A signal on a long, thin chip wire is slowed by the wire's resistance and capacitance, so amplifying gates called repeaters are placed along it at spacing $l$. One repeater and the wire segment it drives form a stage. The curves come from a linear resistance–capacitance model with round parameter values. The capacitance per length $c$ varies from wire to wire, while the wire's resistance per length and the repeater technology stay fixed. Repeater size is always optimal for the given $c$.

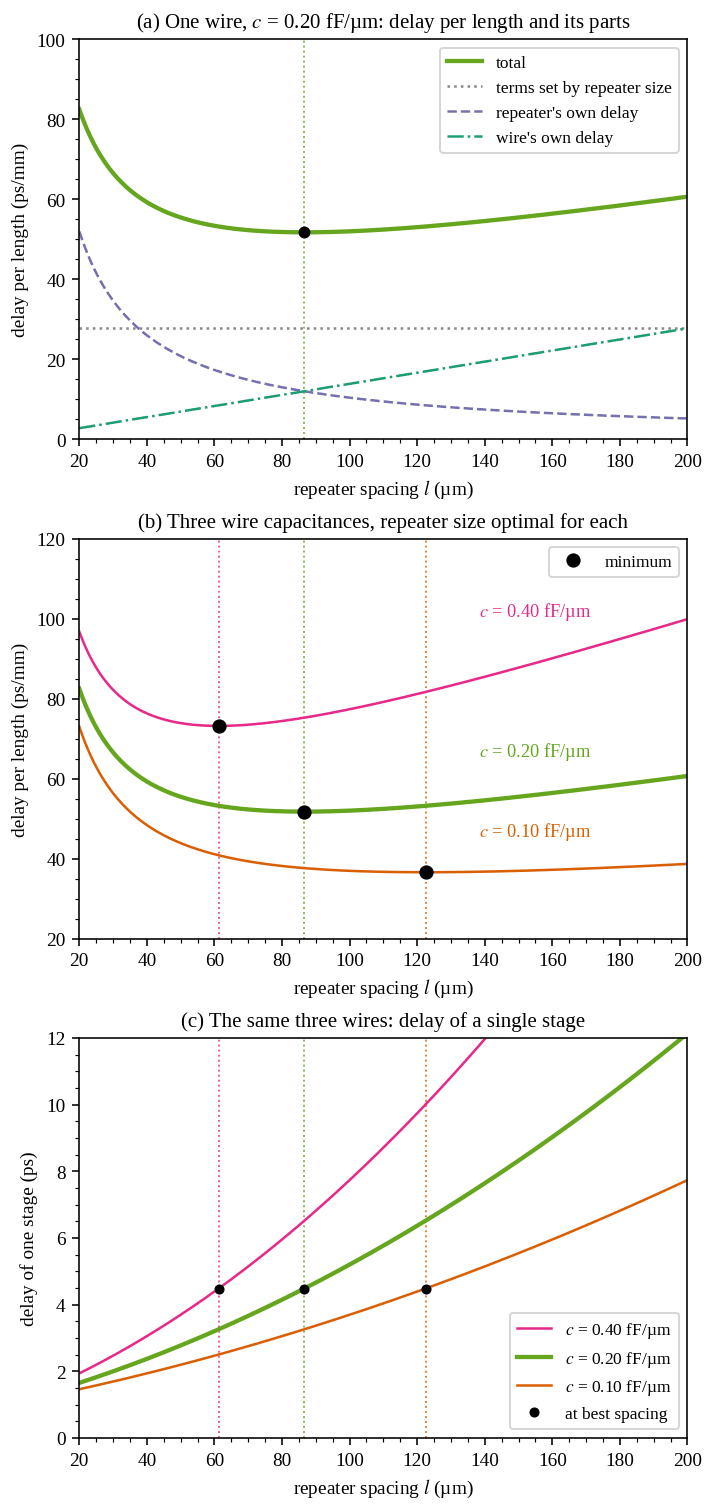

**Question.** A new insulator lowers $c$ from 0.20 to 0.05 fF/µm, a value not drawn. The repeaters are resized and moved to minimize the delay per length again. What happens to the best spacing and to the delay of one stage?

- **A.** The spacing stays the same; the stage delay halves.
- **B.** The spacing doubles; the stage delay stays the same.
- **C.** The spacing doubles; the stage delay doubles.
- **D.** The spacing quadruples; the stage delay stays the same.

**Answer: B.**

*Panel (a) shows what fixes the spacing.* The minimum of the total lies directly above the crossing of the dashed and dash-dotted curves. The repeater's own delay per length falls as $1/l$, while the wire's grows as $cl$. They are equal when $l^2\propto 1/c$, so a quarter of the capacitance moves the crossing twice as far out.

*Panel (b) tests this.* From the magenta to the orange wire, $c$ also falls by a factor of four. Compare the positions of their minima on the horizontal axis: the spacing doubles.

*Panel (c) adds the time per stage.* Follow the three black dots from left to right and read their height. The new wire's dot belongs at that same height, at twice the green wire's spacing, or about 173 µm. Dividing the height by this distance predicts about 26 ps/mm, half the green minimum in (b). The signal gains speed by passing through half as many stages, each as slow as before.

**Why the others fail**

- **A:** The minima in (b) move as $c$ changes. Even at a fixed spacing, the stage delay would not halve: on the leftmost dotted line in (c), the orange curve lies above half the height of the magenta dot. The repeater's own delay does not shrink with $c$.
- **C:** Twice the time over twice the distance would leave the delay per length unchanged. In (b), the minimum drops with each reduction of $c$.
- **D:** This would cut the delay per length to a quarter. Between the magenta and orange minima in (b), the same fourfold change in $c$ only halves it.